# Why averaging the permittivities of small samples can give the wrong answer

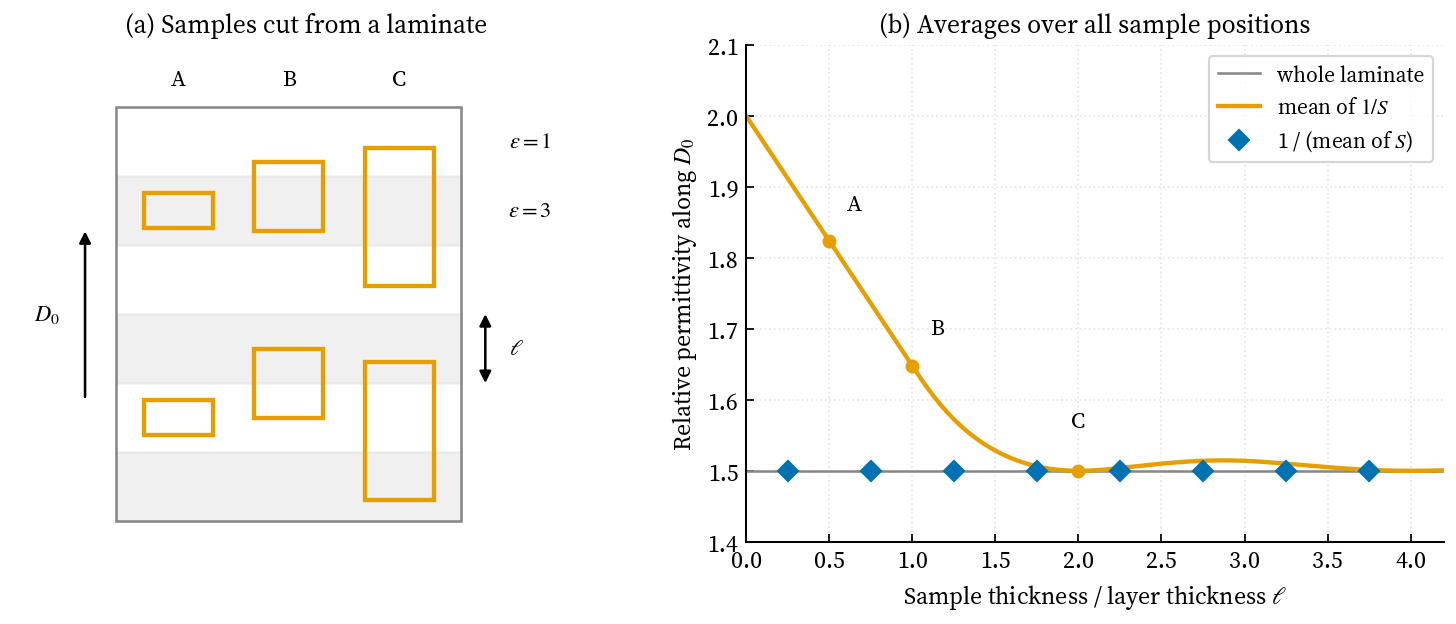

Many of us expect that measuring enough randomly placed samples and averaging the results will recover the property of the whole material. The orange curve in panel (b) already averages over every possible position in an ideal laminate, yet it starts well above the grey line. More samples would not bring it down.

**One sample.** Impose a uniform displacement $D_0$ (divided by the vacuum permittivity) across the layers. Displacement is continuous through each interface, so the local field is $D_0/\varepsilon$. Let $S$ be the sample's mean field divided by $D_0$. If a fraction $f$ of its thickness is grey material,

$$S=\frac{f}{3}+(1-f)=1-\frac{2f}{3}.$$

The sample's apparent permittivity is $1/S$.

**Averaging $S$.** Over all positions, $f$ averages to one half, whatever the sample thickness. Since $S$ is linear in $f$, its mean is always $2/3$, the value for the whole laminate. That is why the blue diamonds lie on the grey line. Fields add up along the stack; permittivities do not.

**Averaging $1/S$.** This function curves upward, so any spread in $f$ raises its mean above the inverse of the mean $S$. The thinnest samples have the greatest spread: nearly all lie in a single layer, giving 3 or 1 with equal probability, hence the starting height of 2.

**The straight section.** Up to one layer thickness, a sample of thickness $h$ crosses an interface with probability $h/\ell$. Among those that cross, every $f$ from 0 to 1 is equally likely, so their mean apparent permittivity is

$$\int_0^1\frac{df}{1-2f/3}=\frac32\ln 3,$$

independent of $h$. Thickening the samples only changes the proportions of the two groups, which makes the curve a straight line. At B every sample crosses an interface, so the height of that point is the integral itself. At A half of them do, which puts A midway in height between B and the start of the curve.

**The return to the grey line.** Now compare the two C samples in panel (a). One holds a complete grey layer, the other holds parts of two, but the total grey thickness is the same. Each spans exactly one period, so $f$ is one half wherever the cut is made. With no spread, the two kinds of average agree.

Slightly thicker samples again depend on where they are cut, and the orange curve lifts off. The hump is low because the variable part is now diluted by a full period. Follow the curve to its next contact with the grey line to find where a second period is complete.

The exact agreement of the diamonds is special to layers crossed by the field. In a general microstructure, with the same uniform-displacement loading and unbiased sampling, inverting the mean of $S$ gives a lower bound on the permittivity. The plain mean of $1/S$ carries no such guarantee.